\section*{Through-focus signal of a weak Gaussian phase defect}

\subsection*{Statement}

Let a defect on an EUV mask blank impress on the reflected wave the phase
\begin{equation}
\phi(r)=\phi_0\,e^{-r^2/w^2},
\label{eq:phase}
\end{equation}
where $r$ is the distance from the centre of the defect and $w$ is the radius at which the phase has fallen to $1/e$ of its peak. For light of wavelength $\lambda$, measure the defocus $z$ by
\begin{equation}
u=\frac{z}{z_R}=\frac{\lambda z}{\pi w^2},\qquad z_R=\frac{\pi w^2}{\lambda}.
\label{eq:u}
\end{equation}
The central contrast $C_0$ is the intensity at the centre of the image, divided by that of a defect-free blank, minus one. For paraxial, coherent imaging with an unrestricted pupil, its term of first order in $\phi_0$ is
\begin{equation}
C_0^{(1)}(u)=\frac{2\phi_0\,u}{1+u^2}.
\label{eq:result}
\end{equation}
This term is odd in defocus, vanishes in focus, and has the extrema
\begin{equation}
C_0^{(1)}=\pm\phi_0\qquad\mbox{at}\qquad z=\pm\frac{\pi w^2}{\lambda}.
\label{eq:extrema}
\end{equation}
At this order the peak phase fixes the height of the extrema, and the width fixes their position. The remainder obeys, at every defocus,
\begin{equation}
\bigl|C_0-C_0^{(1)}\bigr|\le e^{2|\phi_0|}-1-2|\phi_0|=2\phi_0^2+O(|\phi_0|^3),
\label{eq:bound}
\end{equation}
so that \eqref{eq:result} is the weak-defect limit $|\phi_0|\ll1$. The term of order $\phi_0^2$ is even in defocus.

A model bump of height $h_0=0.5$~nm and radius $w=50$~nm, seen at $\lambda=13.5$~nm, has $\phi_0=-0.465$~rad and $z_R=582$~nm. With the conventions that follow, its centre is dark at $z=+z_R$ and bright at $z=-z_R$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \emph{Coherent illumination.} The field is scalar and monochromatic, with wave number $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. One plane wave strikes the blank at normal incidence. The $z$ axis points along the reflected beam, and $z=0$ is the undisturbed surface. The reflected field is $E(\mathbf r,z)\,e^{ikz}$, where $\mathbf r$ is the transverse position and $E=1$ for a defect-free blank.

\item \emph{Thin phase object.} The defect changes the phase of the reflected wave and leaves its modulus unchanged:
\begin{equation}
E(\mathbf r,0)=e^{i\phi(r)},\qquad \phi\ \mbox{real}.
\label{eq:object}
\end{equation}
With the chosen time factor, a positive $\phi$ is a delay, that is, a longer optical path.

\item \emph{Paraxial propagation.} The envelope obeys
\begin{equation}
\frac{\partial E}{\partial z}=\frac{i}{2k}\,\nabla_\perp^2E .
\label{eq:paraxial}
\end{equation}

\item \emph{Unrestricted pupil.} The optics are free of aberrations and pass every transverse spatial frequency. The detector records $|E(\mathbf r,z)|^2$, where $z$ locates the plane conjugate to the detector. Both $\mathbf r$ and $z$ are measured on the mask side. For $z>0$ this plane lies between the blank and the optics. For $z<0$ it lies behind the surface, and $E$ is the continuation of the reflected wave by \eqref{eq:paraxial}.
\end{enumerate}

A constant solves \eqref{eq:paraxial}. We therefore write $E=1+\psi$, where the scattered wave $\psi$ solves the same equation and decays at large $r$. The contrast is
\begin{equation}
C(\mathbf r,z)=|E|^2-1=\psi+\psi^*+|\psi|^2,
\label{eq:contrast}
\end{equation}
and $C_0$ is its value at $\mathbf r=0$. By \eqref{eq:object}, $C$ vanishes everywhere in the plane $z=0$, whatever the size of $\phi_0$.

To connect phase with height, we assume that the model bump lifts the reflecting stack at each point by $h(r)=h_0e^{-r^2/w^2}$ without changing its reflection coefficient. The incident wave $e^{-ikz}$ meets the lifted surface with the factor $e^{-ikh}$ and leaves it as $e^{-ikh}e^{ik(z-h)}=e^{-2ikh}e^{ikz}$. Hence $\phi=-2kh$ and
\begin{equation}
\phi_0=-\frac{4\pi h_0}{\lambda}.
\label{eq:height}
\end{equation}
A bump shortens the path and has $\phi_0<0$. A pit has $\phi_0>0$.

\subsection*{First derivation: transfer of spatial frequencies}

This route linearises the object, finds the contrast produced by each spatial frequency, and sums over the spectrum of the defect. The Fourier convention is
\begin{equation}
\tilde f(\mathbf q)=\int f(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r,\qquad
f(\mathbf r)=\int\tilde f(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r}\,\frac{d^2q}{(2\pi)^2}.
\label{eq:fourier}
\end{equation}
The transform replaces $\nabla_\perp^2$ by $-q^2$, so \eqref{eq:paraxial} becomes $\partial\tilde\psi/\partial z=-iq^2\tilde\psi/(2k)$. For either sign of $z$ the solution is
\begin{equation}
\tilde\psi(\mathbf q,z)=\tilde\psi(\mathbf q,0)\,e^{-i\chi},\qquad \chi=\frac{q^2z}{2k}.
\label{eq:propagator}
\end{equation}

To first order in $\phi_0$, the object \eqref{eq:object} gives $\psi(\mathbf r,0)=i\phi$. The term $|\psi|^2$ in \eqref{eq:contrast} is of second order, which leaves $C^{(1)}=\psi+\psi^*$. The transform of $\psi$ is $i\tilde\phi(\mathbf q)e^{-i\chi}$. The transform of $\psi^*$ at $\mathbf q$ is the complex conjugate of $\tilde\psi$ at $-\mathbf q$. Since $\phi$ is real, $\tilde\phi(-\mathbf q)^*=\tilde\phi(\mathbf q)$, and since $\chi$ is even in $\mathbf q$, that transform equals $-i\tilde\phi(\mathbf q)e^{i\chi}$. Adding the two gives
\begin{equation}
\tilde C^{(1)}(\mathbf q,z)=i\tilde\phi(\mathbf q)\bigl(e^{-i\chi}-e^{i\chi}\bigr)
=2\tilde\phi(\mathbf q)\,\sin\frac{q^2z}{2k}.
\label{eq:ctf}
\end{equation}
Each Fourier component of the phase thus appears in the intensity with the weight $2\sin\chi$, which is odd in $z$.

The transform of \eqref{eq:phase} is a product of two one-dimensional Gaussian integrals, each of the form $\int e^{-x^2/w^2}e^{-iq_xx}\,dx=\sqrt\pi\,w\,e^{-q_x^2w^2/4}$. Therefore
\begin{equation}
\tilde\phi(\mathbf q)=\pi w^2\phi_0\,e^{-q^2w^2/4}.
\label{eq:spectrum}
\end{equation}
At $\mathbf r=0$ the exponential in the inverse transform is one. The integrand is independent of the direction of $\mathbf q$, so $d^2q=2\pi q\,dq$ and
\begin{equation}
C_0^{(1)}=\phi_0w^2\int_0^\infty e^{-q^2w^2/4}\,\sin\frac{q^2z}{2k}\;q\,dq .
\label{eq:qintegral}
\end{equation}
Put $\tau=q^2w^2/4$. Then $q\,dq=2\,d\tau/w^2$, and $\chi=2z\tau/(kw^2)=u\tau$, because $kw^2/2=z_R$. This gives
\begin{equation}
C_0^{(1)}=2\phi_0\int_0^\infty e^{-\tau}\sin u\tau\;d\tau .
\label{eq:tauintegral}
\end{equation}
Call the integral $S$, and call $K$ the same integral with the cosine in place of the sine. One integration by parts in each yields $S=uK$ and $K=1-uS$, whence
\begin{equation}
S=\frac{u}{1+u^2},\qquad K=\frac{1}{1+u^2}.
\label{eq:SK}
\end{equation}
Inserting $S$ in \eqref{eq:tauintegral} proves \eqref{eq:result}. The derivative
\begin{equation}
\frac{dC_0^{(1)}}{du}=2\phi_0\,\frac{1-u^2}{(1+u^2)^2}
\label{eq:slope}
\end{equation}
changes sign at $u=\pm1$, where $C_0^{(1)}=\pm\phi_0$. It has no other zero, and $C_0^{(1)}$ tends to zero for $|u|\to\infty$. These two points are therefore the global extrema, which proves \eqref{eq:extrema}.

\subsection*{Second derivation: summation of Fresnel wavelets}

This route stays in real space. It adds the wavelets that reach the axis from concentric rings of the object, and it keeps all orders in $\phi_0$ until the last step.

For an absolutely integrable initial field, the solution of \eqref{eq:paraxial} at $z>0$ is the Fresnel diffraction integral
\begin{equation}
\psi(\mathbf r,z)=\frac{1}{i\lambda z}\int\psi(\mathbf r',0)\,
\exp\!\left(\frac{i\pi|\mathbf r-\mathbf r'|^2}{\lambda z}\right)d^2r'.
\label{eq:fresnel}
\end{equation}
If $\psi(\mathbf r,z)$ solves \eqref{eq:paraxial}, so does $\psi^*(\mathbf r,-z)$. Applying \eqref{eq:fresnel} to that solution and taking the complex conjugate shows that the same formula holds for $z<0$. The initial field $\psi(\mathbf r',0)=e^{i\phi}-1$ has modulus at most $|\phi|$, so it is absolutely integrable.

Set $\mathbf r=0$ and label the rings by $s=r'^2/w^2$. A ring has the area $\pi w^2\,ds$, and its wavelet arrives on the axis with the phase $\pi w^2s/(\lambda z)=s/u$. The prefactor becomes $\pi w^2/(i\lambda z)=1/(iu)$. The scattered wave on the axis, written $\psi_0(u)$, is then
\begin{equation}
\psi_0(u)=\frac{1}{iu}\int_0^\infty\Bigl[\exp\bigl(i\phi_0e^{-s}\bigr)-1\Bigr]e^{is/u}\,ds .
\label{eq:rings}
\end{equation}
The bracket is the sum of $(i\phi_0)^ne^{-ns}/n!$ over $n\ge1$. The moduli of these terms add up to at most $(e^{|\phi_0|}-1)e^{-s}$, which is integrable. By the dominated convergence theorem the sum may be integrated term by term. Each term requires the integral
\begin{equation}
a_n=\frac{1}{iu}\int_0^\infty e^{-ns+is/u}\,ds=\frac{1}{iu\,(n-i/u)}=\frac{1}{1+inu}.
\label{eq:an}
\end{equation}
The field and the contrast on the axis are therefore
\begin{equation}
1+\psi_0(u)=\sum_{n=0}^\infty\frac{(i\phi_0)^n}{n!\,(1+inu)},\qquad C_0=|1+\psi_0|^2-1 .
\label{eq:series}
\end{equation}
At $u=0$ the series sums to $e^{i\phi_0}$, in agreement with \eqref{eq:object}, so it holds for every real $u$.

The part of $C_0$ that is linear in $\phi_0$ is the interference of the term $n=1$ with the background. Introduce the angle $\gamma=\arctan u$, which runs from $-\pi/2$ to $\pi/2$. Then $a_1=\cos\gamma\;e^{-i\gamma}$ and
\begin{equation}
C_0^{(1)}=2\,\mathrm{Re}\,(i\phi_0a_1)=2\phi_0\cos\gamma\,\sin\gamma=\phi_0\sin2\gamma .
\label{eq:gouy}
\end{equation}
Since $\sin2\gamma=2u/(1+u^2)$, this is \eqref{eq:result}. The extrema of $\sin2\gamma$ are $\pm1$ at $\gamma=\pm\pi/4$, that is, at $u=\pm1$, which is \eqref{eq:extrema}.

Equation \eqref{eq:gouy} also explains the position of the extrema. In focus, the first-order scattered wave is in quadrature with the background and does not alter the intensity at that order. Defocus turns its phase by $-\gamma$, which brings the fraction $\sin\gamma$ into line with the background, while diffraction lowers its amplitude on the axis by $\cos\gamma$. The product is largest in magnitude where the two factors have equal magnitude.

It remains to bound the remainder. From \eqref{eq:contrast},
\begin{equation}
C_0-C_0^{(1)}=2\,\mathrm{Re}\,(\psi_0-i\phi_0a_1)+|\psi_0|^2 .
\label{eq:remainder}
\end{equation}
Write $p=|\phi_0|$. Because $|a_n|\le1$, the series gives $|\psi_0|\le e^p-1$ and $|\psi_0-i\phi_0a_1|\le e^p-1-p$. The modulus of \eqref{eq:remainder} is thus at most $2(e^p-1-p)+(e^p-1)^2=e^{2p}-1-2p$, which proves \eqref{eq:bound}.

\subsection*{What each route assumes}

Both routes rest on the four premises, and neither uses a result of the other. Neither needs the height relation \eqref{eq:height}, which serves to translate a bump into a phase.

\paragraph{The frequency route.}
It assumes a weak phase from the outset, when it replaces $e^{i\phi}$ by $1+i\phi$ and drops $|\psi|^2$. It does not use the Gaussian shape before \eqref{eq:spectrum}. Equation \eqref{eq:ctf} therefore shows that the first-order contrast is odd in defocus at every image point, for any real phase profile with an integrable spectrum.

The premise of a pure phase object enters through the reality of $\phi$. If the object is $e^{i\phi-b}$ with a weak real attenuation $b=b_0e^{-r^2/w^2}$, the same steps add $-2\tilde b\cos\chi$ to \eqref{eq:ctf}. The central contrast then gains the even term $-2b_0K=-2b_0/(1+u^2)$.

The unrestricted pupil enters through the upper limit of \eqref{eq:qintegral}. A circular pupil of mask-side numerical aperture $\mathrm{NA}$ passes the background and the frequencies $q\le k\,\mathrm{NA}$. It ends the integral \eqref{eq:tauintegral} at $T=(\pi w\,\mathrm{NA}/\lambda)^2$ and gives
\begin{equation}
C_{0,\mathrm{NA}}^{(1)}=\frac{2\phi_0}{1+u^2}\Bigl[u-e^{-T}\bigl(\sin uT+u\cos uT\bigr)\Bigr].
\label{eq:pupil}
\end{equation}
This is still odd in $u$. Since $|\sin uT+u\cos uT|\le\sqrt{1+u^2}$, it differs from \eqref{eq:result} by
\begin{equation}
\bigl|C_{0,\mathrm{NA}}^{(1)}-C_0^{(1)}\bigr|\le\frac{2|\phi_0|\,e^{-T}}{\sqrt{1+u^2}} .
\label{eq:pupilbound}
\end{equation}

\paragraph{The wavelet route.}
It assumes the unrestricted pupil from the outset, because the kernel in \eqref{eq:fresnel} is that of free propagation. It needs an absolutely integrable $e^{i\phi}-1$. It uses rotational symmetry and observation on the axis to reduce the diffraction integral to \eqref{eq:rings}, and it uses the Gaussian shape to make every term an exponential in $s$. It places no limit on $\phi_0$ up to and including \eqref{eq:series}. Weakness enters when the term $n=1$ is singled out, and for that reason this route supplies the bound \eqref{eq:bound} and the higher orders.

\subsection*{Higher orders in the phase}

Reversing the signs of both $\phi_0$ and $u$ turns each term of the series \eqref{eq:series} into its complex conjugate and leaves $C_0$ unchanged. A pit and a bump of equal $|h_0|$ and $w$ therefore have through-focus curves that are mirror images in $z$, to all orders. In the expansion $C_0=\sum_{n\ge1}c_n(u)\,\phi_0^n$, it follows that $c_n$ is odd in $u$ for odd $n$ and even for even $n$.

Multiplying the series by its conjugate gives $c_1=2u/(1+u^2)$ and
\begin{equation}
c_2=|a_1|^2-\mathrm{Re}\,a_2=\frac{3u^2}{(1+u^2)(1+4u^2)},
\label{eq:c2}
\end{equation}
\begin{equation}
c_3=\frac13\,\mathrm{Im}\,a_3-\mathrm{Im}\,(a_1^*a_2)=\frac{4u^3(1-u^2)}{(1+u^2)(1+4u^2)(1+9u^2)}.
\label{eq:c3}
\end{equation}
At $u=\pm1$ one has $c_2=3/10$, $c_2'=\mp9/50$ and $c_1''=\mp1$, where primes denote derivatives with respect to $u$. Expanding the condition $c_1'+\phi_0c_2'=0$ about these points gives the displacement $-\phi_0c_2'/c_1''$. The extrema move to
\begin{equation}
u_\pm=\pm1-\frac{9}{50}\,\phi_0+O(\phi_0^2),\qquad
C_0(u_\pm)=\pm\phi_0+\frac{3}{10}\,\phi_0^2+O(\phi_0^3).
\label{eq:shift}
\end{equation}
Both shift by the same amount, so their separation remains $2z_R$ up to relative terms of order $\phi_0^2$. The even orders cancel in the difference of two images taken at opposite defocus, and $c_3$ vanishes at $u=\pm1$. Hence
\begin{equation}
\frac{C_0(1)-C_0(-1)}{2}=\phi_0+O(\phi_0^5).
\label{eq:difference}
\end{equation}

\subsection*{The model bump}

For $h_0=0.5$~nm, $w=50$~nm and $\lambda=13.5$~nm, equations \eqref{eq:extrema} and \eqref{eq:height} give first-order extrema of magnitude 0.465 at $z=\pm582$~nm. There the second-order term is $3|\phi_0|/10$ of the first in magnitude, or 14\,\%. The table compares the first two orders with the series \eqref{eq:series} summed through $n=12$. The omitted terms change the field by at most $|\phi_0|^{13}e^{|\phi_0|}/13!$, which lies below the printed precision.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$u$ & $z$ (nm) & $c_1\phi_0$ & $c_1\phi_0+c_2\phi_0^2$ & $C_0$ from the series\\
\hline
$-2$ & $-1164$ & $0.372$ & $0.403$ & $0.400$\\
$-1$ & $-582$ & $0.465$ & $0.530$ & $0.530$\\
$-1/2$ & $-291$ & $0.372$ & $0.437$ & $0.442$\\
$1/2$ & $291$ & $-0.372$ & $-0.307$ & $-0.312$\\
$1$ & $582$ & $-0.465$ & $-0.400$ & $-0.401$\\
$2$ & $1164$ & $-0.372$ & $-0.342$ & $-0.339$\\
\hline
\end{tabular}
\end{center}

The series has its bright extremum, $C_0=0.532$, at $z=-534$~nm and its dark extremum, $C_0=-0.402$, at $z=631$~nm. The bright one is the stronger, and both are displaced towards positive $z$, as \eqref{eq:shift} gives for $\phi_0<0$.

Truncating the series \eqref{eq:series} at first or second order in $\phi_0$ gives the two approximations that the figure compares with the sum through $n=12$, as functions of defocus for $h_0=0.5$~nm, $w=50$~nm and $\lambda=13.5$~nm. The first-order curve is odd in $z$, with extrema of equal magnitude at $z=\pm z_R$. The even second-order term raises the contrast on both sides of focus, which strengthens the bright extremum, weakens the dark one, and accounts for nearly all of the difference from the series.

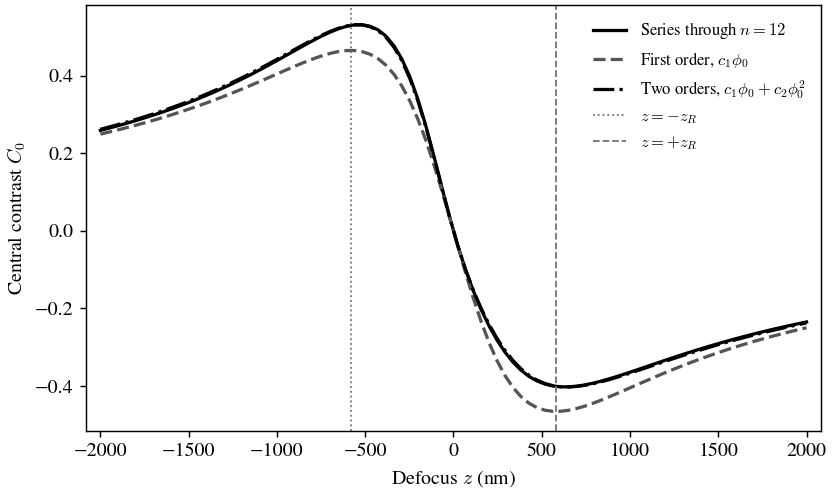

The first-order relations recover the size of the model bump from these values. The separation $\Delta z=1165$~nm of the extrema gives the radius $\sqrt{\lambda\,\Delta z/(2\pi)}=50.03$~nm. The half-difference \eqref{eq:difference}, inserted for $\phi_0$ in \eqref{eq:height}, gives the height 0.49998~nm.

Finally, by \eqref{eq:pupilbound} a finite pupil changes the first-order contrast at $u=\pm1$ by no more than $\epsilon|\phi_0|$, for a tolerance $0<\epsilon<1$, provided that
\begin{equation}
\mathrm{NA}\ge\frac{\lambda}{\pi w}\sqrt{\ln\frac{\sqrt2}{\epsilon}} .
\label{eq:aperture}
\end{equation}
For this bump and $\epsilon=0.01$, the right-hand side is a mask-side numerical aperture of 0.191.